# The catchment-area law for galvanic attack: a Co line joined to a Cu pad

If an oxidant is reduced at the same limiting current density $i_L$ on two joined metals, and the less noble metal dissolves while the nobler one does not, the dissolution current density averaged over the less noble metal is

$$i_a=i_L\left(1+\frac{A_c}{A_a}\right). \tag{1}$$

Here $A_a$ is the wetted area of the active (dissolving) metal and $A_c$ that of the noble metal. The whole area $A_a+A_c$ is the catchment that collects oxidant, and the area $A_a$ gives up all the metal that this oxidant consumes. Route 1 obtains Eq. (1) from electrode kinetics at a common potential. Route 2 obtains it from transport and electroneutrality in the liquid, without a rate law.

## Model and conventions

A Co line of width $w$ and length $L$ ends on a square Cu pad of side $P$, so that $A_a=wL$ and $A_c=P^2$. The two metals are in electrical contact and are insulated from everything else, so no external current flows. They form the flat floor, $y=0$, of an opening in an insulator whose vertical walls follow their common outline. Liquid fills the opening to a depth $\delta$. The free surface of the liquid passes no ions and holds the dissolved oxidant at a concentration $c_b$. The liquid is at rest, and the areas and the depth are treated as fixed.

The model assigns the active role to Co and the noble role to Cu. Two electrode reactions are assumed:

$$\mathrm{Co}\rightarrow\mathrm{Co}^{2+}+2e^-\quad\text{on }A_a,$$

$$\mathrm{O_2}+4\mathrm{H}^++4e^-\rightarrow2\mathrm{H_2O}\quad\text{on }A_a\text{ and }A_c.$$

The electron numbers are written $z$ for dissolution and $n$ for reduction, so the assumed reactions have $z$ = 2 and $n$ = 4. No other electrode reaction runs, and no film blocks the Co. The oxidant is uncharged, has diffusivity $D$ and is not consumed within the liquid. Protons are taken to be in excess, so that oxygen is the limiting reactant.

The dissolution current density $i_a$ and the reduction current density $i_r$ are positive magnitudes, each per unit area of the metal on which it flows. The electrode potential $E$ is the potential of the metal minus that of the adjacent liquid, up to a constant; a higher $E$ is more oxidizing. With $F$ the Faraday constant, define

$$r=\frac{A_c}{A_a},\qquad i_L=\frac{nFDc_b}{\delta}. \tag{2}$$

Each route shows separately that this $i_L$ is the limiting current density. The numerical examples use the assumed values below, so their results belong to the model and are not properties of real Co or Cu.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Line width | $w$ | 2 µm |
| Line length | $L$ | 500 µm |
| Pad side | $P$ | 100 µm |
| Liquid depth | $\delta$ | 20 µm |
| Oxidant diffusivity | $D$ | 2.0 × 10⁻⁹ m²/s |
| Oxidant concentration | $c_b$ | 0.1 mol/m³ |
| Molar volume of the active metal | $\Omega$ | 7.0 cm³/mol |

These values give $r$ = 10 and $i_L$ = 3.86 A/m².

## Route 1: mixed-potential kinetics

This route treats the couple as one electrode. The metals and the liquid are taken to have no ohmic drop, so one value of $E$ applies to both metals. The method is to write each partial current as a function of $E$ and to find the potential at which the currents balance.

### Step 1. Reduction in series with diffusion

Label the metals by $m=a$ for Co and $m=c$ for Cu. Give each its own one-dimensional diffusion layer of thickness $\delta$, with no lateral exchange of oxidant. Let the reduction be irreversible and of first order in the surface concentration $c_{s,m}$, with rate constant $k_m=k_{m0}\exp(-E/b_r)$. The positive constant $b_r$ is the potential change that alters this rate constant by a factor $e$.

In a steady state the oxidant reacts as fast as it arrives:

$$i_{r,m}=nFk_mc_{s,m}=nFD\,\frac{c_b-c_{s,m}}{\delta}. \tag{3}$$

Introduce the ratio of reaction speed to diffusion speed, $K_m=k_m\delta/D=K_{m0}\exp(-E/b_r)$. Solving Eq. (3) gives $c_{s,m}=c_b/(1+K_m)$, and substituting back gives

$$i_{r,m}=i_L\,\theta_m(E),\qquad \theta_m=\frac{K_m}{1+K_m}. \tag{4}$$

The fraction $\theta_m$ lies between 0 and 1 and falls as $E$ rises. For $K_m\to\infty$ the surface concentration vanishes and the current density reaches the plateau $i_L$. The plateau contains no rate constant, so it is the same on both metals even when their kinetics differ.

### Step 2. Dissolution

Let Co dissolve irreversibly by a Tafel law, that is, at a rate proportional to $\exp(E/b_a)$ with $b_a>0$. The zero of $E$ is still free. Placing it at the potential where the dissolution current density equals $i_L$ gives

$$i_a=i_L\exp(E/b_a). \tag{5}$$

The constants $K_{m0}$ are the values of $K_m$ at this zero.

### Step 3. Balance of the currents

Dissolution leaves electrons in the metal, and reduction removes them. The charge $Q$ of the joined metals therefore obeys

$$\frac{dQ}{dt}=A_ai_{r,a}+A_ci_{r,c}-A_ai_a. \tag{6}$$

In a steady state $dQ/dt=0$. Inserting Eqs. (4) and (5) and dividing by $A_ai_L$ gives the equation for the mixed potential $E_g$:

$$\exp(E_g/b_a)=\theta_a(E_g)+r\,\theta_c(E_g). \tag{7}$$

As the potential rises, the left side grows from zero without bound, while the right side falls from $1+r$ toward zero. Equation (7) therefore has one root and no other. By Eq. (5), either side evaluated at that root equals $i_a/i_L$.

### Step 4. The oxidant-limited case

Both fractions $\theta_m$ are below 1, so Eq. (7) gives $i_a<i_L(1+r)$ and

$$E_g<E_L,\qquad E_L=b_a\ln(1+r).$$

Each $\theta_m$ falls with potential, so $\theta_m(E_g)>\theta_m(E_L)$. At $E_L$ the reaction-to-diffusion ratio is $K_m=K_{m0}(1+r)^{-q}$, where $q=b_a/b_r$. Let $K_0$ be the smaller of $K_{a0}$ and $K_{c0}$, and write $K_L=K_0(1+r)^{-q}$. Both fractions at the root then exceed $K_L/(1+K_L)$, which encloses the dissolution current density:

$$i_L(1+r)\,\frac{K_L}{1+K_L}<i_a<i_L(1+r). \tag{8}$$

The reduction is oxidant-limited when $K_L\to\infty$. The two bounds then meet, and

$$i_a=i_L\left(1+\frac{A_c}{A_a}\right),\qquad E_g=b_a\ln\left(1+\frac{A_c}{A_a}\right).$$

This is Eq. (1). The pad raises the potential of the line until the line dissolves fast enough to supply electrons to the whole catchment. The Tafel constant $b_a$ sets the size of that rise and drops out of the rate.

The current through the joint is the reduction current of the pad, $I_g=A_ci_L$, which is 38.6 nA in the model. The total dissolution current is $(A_a+A_c)i_L$, or 42.5 nA. The difference, $A_ai_L$, is balanced by reduction on the line itself and does not cross the joint.

### Step 5. The range of area ratios

Define the relative shortfall from the law as $\varepsilon=1-i_a/[i_L(1+r)]$. Equation (8) states that $0<\varepsilon<1/(1+K_L)$. The shortfall therefore stays below a tolerance $\varepsilon_0$ if

$$1+r\le\left(\frac{K_0\,\varepsilon_0}{1-\varepsilon_0}\right)^{1/q}. \tag{9}$$

Take the assumed kinetic parameters $b_a$ = 25 mV, $b_r$ = 50 mV, $K_{a0}$ = 300 and $K_{c0}$ = 1000. Solving Eq. (7) numerically gives the following values.

| $r$ | $E_g$ (mV) | $i_a/i_L$ from Eq. (7) | $1+r$ | Shortfall (%) | Bound (%) |
|---|---|---|---|---|---|
| 1 | 17.3 | 1.994 | 2 | 0.30 | 0.47 |
| 10 | 59.8 | 10.96 | 11 | 0.40 | 1.1 |
| 100 | 115 | 99.98 | 101 | 1.0 | 3.2 |
| 1000 | 172 | 970.7 | 1001 | 3.0 | 9.5 |

The shortfall grows down the table because a larger pad raises the potential, which slows the reduction and moves it off its plateau. For a tolerance of 5 %, Eq. (9) guarantees the law up to $r$ = 248.

The same equations give the effect of an inhibitor that multiplies the dissolution rate at every potential by a factor $f<1$ and leaves the reduction unchanged. Restoring the form of Eq. (5) moves the zero of $E$ up by $b_a\ln(1/f)$, which multiplies both $K_{m0}$ by $f^q$. The rate thus stays at the value of Eq. (1) as long as $f^qK_L\gg1$. For the model line and an assumed $f$ = 0.01, the ratio $i_a/i_L$ falls from 10.96 to 10.59, a change of 3.4 %.

## Route 2: transport and electroneutrality in the liquid

This route works with fields in the liquid and uses no result of Route 1. The potential may vary from point to point, and the dissolution may follow any rate law. The method is to solve for the oxidant flux and then to count the ions that cross the boundary of the liquid.

### Step 1. The oxidant field

Oxidant limitation enters as a boundary condition: every oxidant molecule that reaches either metal is reduced. The steady concentration $c$ then satisfies $\nabla^2c=0$, with $c=0$ on the floor, $c=c_b$ at $y=\delta$, and no flux through the walls. The function

$$c=c_b\,\frac{y}{\delta}$$

satisfies the equation and the conditions at the floor and the free surface. Its gradient is vertical and hence parallel to the walls, so it satisfies the wall condition for any outline of line and pad.

To see that there is no second solution, let $\psi$ be the difference of two solutions. On every part of the boundary either $\psi$ or its normal derivative vanishes. Green's first identity then gives $\int|\nabla\psi|^2dV=0$, so $\psi$ is constant, and it is zero because it vanishes on the floor.

By Fick's law the molar flux of oxidant into the floor is

$$\Phi=\frac{Dc_b}{\delta} \tag{10}$$

at every point of both metals. Each molecule takes up $n$ electrons, so the reduction current density is $nF\Phi=i_L$.

### Step 2. The ionic current has no sources

Let dissolved species $k$ have charge number $z_k$, concentration $c_k$, molar flux $\mathbf N_k$ and production rate $R_k$ by reactions within the liquid. Its balance is

$$\frac{\partial c_k}{\partial t}+\nabla\cdot\mathbf N_k=R_k.$$

Multiply by $Fz_k$ and sum over all species. Reactions in the liquid, such as complex formation, conserve charge, so $\sum_kz_kR_k=0$. The liquid outside the double layers is taken to be electroneutral, so $\sum_kz_kc_k=0$ at all times. What remains is

$$\nabla\cdot\mathbf J=0,\qquad \mathbf J=F\sum_kz_k\mathbf N_k. \tag{11}$$

This holds whether the ions move by diffusion or by migration, and it holds while dissolved Co accumulates. By the divergence theorem, the net ionic current through the boundary of the liquid is zero.

### Step 3. Counting at the boundary

No ions cross the walls or the free surface. The double layers are taken to be thin and to hold a constant charge, so the current at the floor is carried by the two reactions.

Let $g$ be the local molar flux of Co into the liquid. Each dissolved atom adds $z$ positive charges to the liquid, and each reduced oxygen molecule removes $n$ protons from it. The upward current density at the floor is therefore

$$J_y=F(zg-n\Phi)\ \text{ on Co},\qquad J_y=-Fn\Phi\ \text{ on Cu}.$$

Setting the integral of $J_y$ over the floor to zero gives

$$z\int_{A_a}g\,dA=n\Phi\,(A_a+A_c). \tag{12}$$

Thus $n/z$ atoms of Co dissolve for each oxidant molecule collected, wherever on the catchment that molecule lands. The local dissolution current density is $i_a=zFg$. Multiplying Eq. (12) by $F/A_a$ gives its area average:

$$\bar i_a=\frac{1}{A_a}\int_{A_a}i_a\,dA=i_L\left(1+\frac{A_c}{A_a}\right). \tag{13}$$

This is Eq. (1) again, now for a line that need not dissolve uniformly.

### Step 4. From flux to recess

A molar flux $g$ lowers the metal surface at the speed $\Omega g$. If the steady flux lasts for a time $t$ and the line is not etched through, the mean recess is

$$\bar d=v_0t\,(1+r),\qquad v_0=\frac{n}{z}\,\frac{\Omega Dc_b}{\delta}. \tag{14}$$

Here $v_0$ is the etch rate of a line without a pad, 0.140 nm/s in the model. In a wet step of 20 s such a line loses 2.80 nm, while the line joined to the pad loses 30.8 nm on average.

For a recess budget $d_{\max}$, Eq. (14) requires $r\le d_{\max}/(v_0t)-1$. A budget of 5 nm allows an area ratio of at most 0.786. If the layout is kept instead, the proportionality of $\bar d$ to $c_b$ requires an oxidant concentration of at most 0.0162 mol/m³.

### Step 5. Distribution along the line

Equation (13) fixes the mean. Finding the local rate takes three further premises:

- The liquid obeys Ohm's law with a uniform conductivity $\kappa$, and the metal is an equipotential.
- The potential of the liquid is uniform over each cross-section $w\delta$ above the line.
- The dissolution law is linear, $i_a=i_L+E/R_p$, with a constant area-specific polarization resistance $R_p$.

Let $x$ run from the pad, $x=0$, to the far end of the line, $x=L$. Because the metal is an equipotential, the gradient of $E$ is the negative of the potential gradient in the liquid. The ionic current in the $+x$ direction is therefore $I=\kappa w\delta\,dE/dx$. Applied to a slice of liquid, Eq. (11) gives $dI/dx=w(i_a-i_L)$. Together these yield

$$\frac{d^2E}{dx^2}=\frac{E}{\lambda^2},\qquad \lambda=\sqrt{\kappa\delta R_p}. \tag{15}$$

No current leaves the far end, so $I(L)=0$, which selects $E=B\cosh[(L-x)/\lambda]$ with a constant $B$. The pad draws the current $i_LA_c$ out of the liquid, so $I(0)=-i_LA_c$. With $\Lambda=L/\lambda$ and $A_c=rwL$, this condition gives $B=R_pi_Lr\Lambda/\sinh\Lambda$, and

$$i_a(x)=i_L\left[1+r\Lambda\,\frac{\cosh[(L-x)/\lambda]}{\sinh\Lambda}\right]. \tag{16}$$

The mean of the hyperbolic cosine over the line is $\sinh\Lambda/\Lambda$, so Eq. (16) averages to $i_L(1+r)$ for every conductivity. The table uses an assumed $R_p$ = 0.002 Ω m² and three assumed conductivities. Its last column comes from numerical integration of Eq. (16).

| $\kappa$ (S/m) | $\lambda$ (µm) | $i_a/i_L$ at the pad | $i_a/i_L$ at the far end | Mean of $i_a/i_L$ |
|---|---|---|---|---|
| 20 | 894 | 12.0 | 10.5 | 11 |
| 5 | 447 | 14.9 | 9.18 | 11 |
| 1 | 200 | 26.3 | 5.13 | 11 |

A lower conductivity moves the attack toward the pad and leaves the total unchanged. At the lowest conductivity in the table, the recess next to the pad is 73.7 nm, against the mean of 30.8 nm.

The plot below shows $i_a/i_L$ from Eq. (16) along the line for the three conductivities, with $r$ = 10, $L$ = 500 µm, $\delta$ = 20 µm and $R_p$ = 0.002 Ω m² held fixed. The profile is nearly flat at 20 S/m and steepens as $\kappa$ falls. On every curve the excess near the pad equals the deficit toward the far end, so the mean stays at $1+r$ = 11.

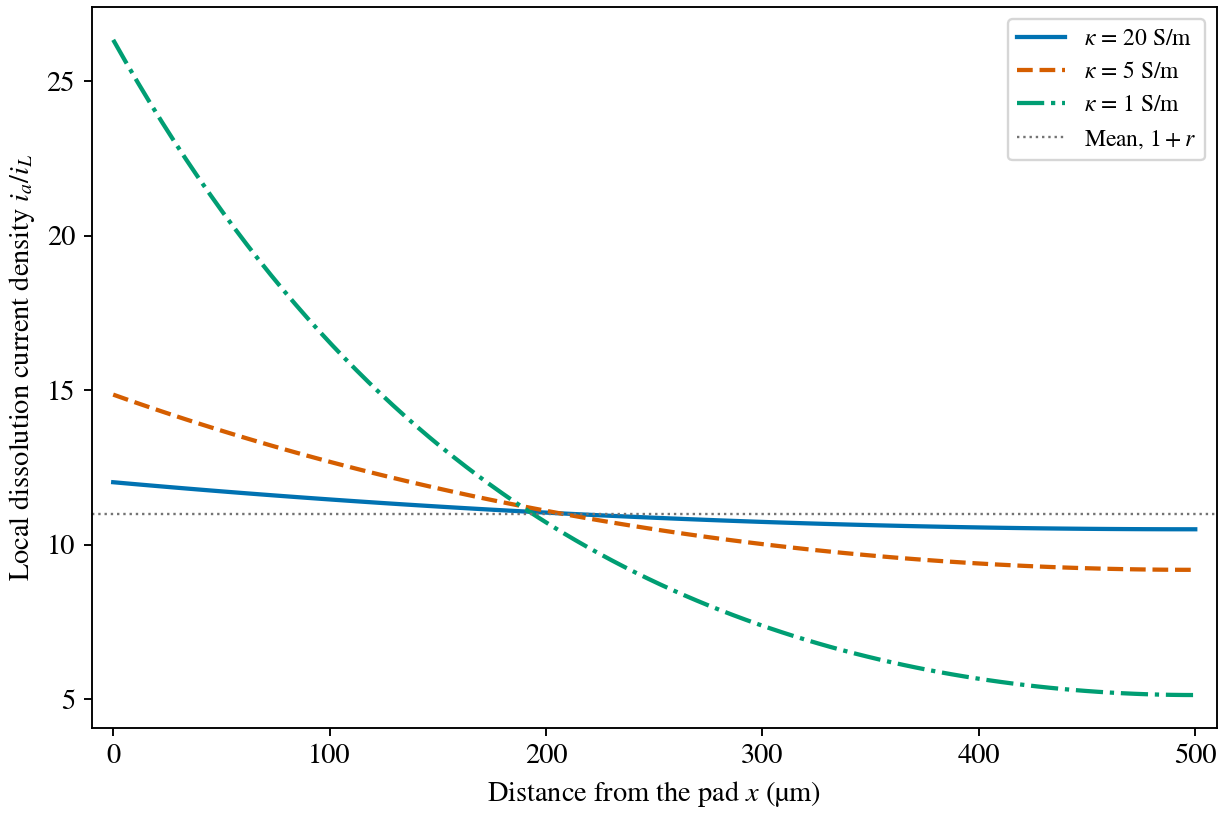

The peak value is $i_a(0)=i_L(1+r\Lambda\coth\Lambda)$. To bound it, use the series

$$\left(1+\frac{\Lambda^2}{3}\right)\sinh\Lambda-\Lambda\cosh\Lambda=\sum_{j=2}^{\infty}\frac{4j(j-1)}{3}\,\frac{\Lambda^{2j+1}}{(2j+1)!}.$$

All its terms are positive, so $\Lambda\coth\Lambda<1+\Lambda^2/3$, and

$$\frac{i_a(0)-\bar i_a}{\bar i_a}=\frac{r}{1+r}\,(\Lambda\coth\Lambda-1)<\frac{\Lambda^2}{3}. \tag{17}$$

The peak therefore exceeds the mean by less than a fraction $\varepsilon_0$ if $L\le\lambda\sqrt{3\varepsilon_0}$. For 5 % and the lowest conductivity in the table, this length is 77.5 µm.

## What each route assumes

Both routes assume an electrically isolated couple with fixed wetted areas, a steady oxidant supply, one reduction reaction, an unblocked active metal and a noble metal that does not dissolve. Both rest on conservation of charge, which Route 1 applies to the electrons in the metal and Route 2 to the ions in the liquid. Their other premises differ.

| Item | Route 1 | Route 2 |
|---|---|---|
| Charge condition | Steady charge on the metal | Neutral liquid, constant double-layer charge |
| Oxidant transport | A separate one-dimensional layer of equal thickness on each metal | Three-dimensional diffusion between a flat floor and a free surface, with vertical walls |
| Plateau current | Reached in the limit $K_L\to\infty$ | Imposed by $c=0$ on both metals |
| Reduction law | Irreversible, first order, exponential in $E$ | None beyond $c=0$ |
| Dissolution law | Tafel | Any for Eq. (13), linear for Eq. (16) |
| Electrode potential | One value for the couple | Free to vary with position |
| Quantity obtained | Uniform $i_a$ and the mixed potential | Area average of $i_a$ |

Route 1 assumes rate laws and a common potential. In return it shows when the reduction is on its plateau, through Eqs. (8) and (9), and it shows that Eq. (1) is an upper bound when the kinetics are finite. Its single potential makes the attack uniform by construction.

Route 2 assumes the plateau at every point of the catchment. In return it shows that the mean rate is independent of the dissolution law and of the ohmic drop. Equation (1) is then a statement about the mean recess, and under the added premises of its Step 5, Eq. (17) limits how far the deepest recess exceeds that mean.

The boundary count of Route 2 also shows what the shared premises contribute. Allow different mean reduction current densities $\bar i_{r,a}$ and $\bar i_{r,c}$ on the two metals, a second reduction reaction with total current $I_2$, and dissolution of the pad with total current $I_{\mathrm{Cu}}$. Zero net current through the floor then reads $A_a\bar i_a+I_{\mathrm{Cu}}=A_a\bar i_{r,a}+A_c\bar i_{r,c}+I_2$, or

$$\bar i_a=\bar i_{r,a}+\frac{A_c}{A_a}\,\bar i_{r,c}+\frac{I_2-I_{\mathrm{Cu}}}{A_a}. \tag{18}$$

At fixed oxidant currents, a second reduction adds to the loss of Co and dissolution of the pad subtracts from it. With $I_2=I_{\mathrm{Cu}}=0$ and $\bar i_{r,a}=\bar i_{r,c}=i_L$, Eq. (18) returns to Eq. (1), in which the term 1 is the oxidant collected by the line and the term $A_c/A_a$ is the oxidant collected by the pad.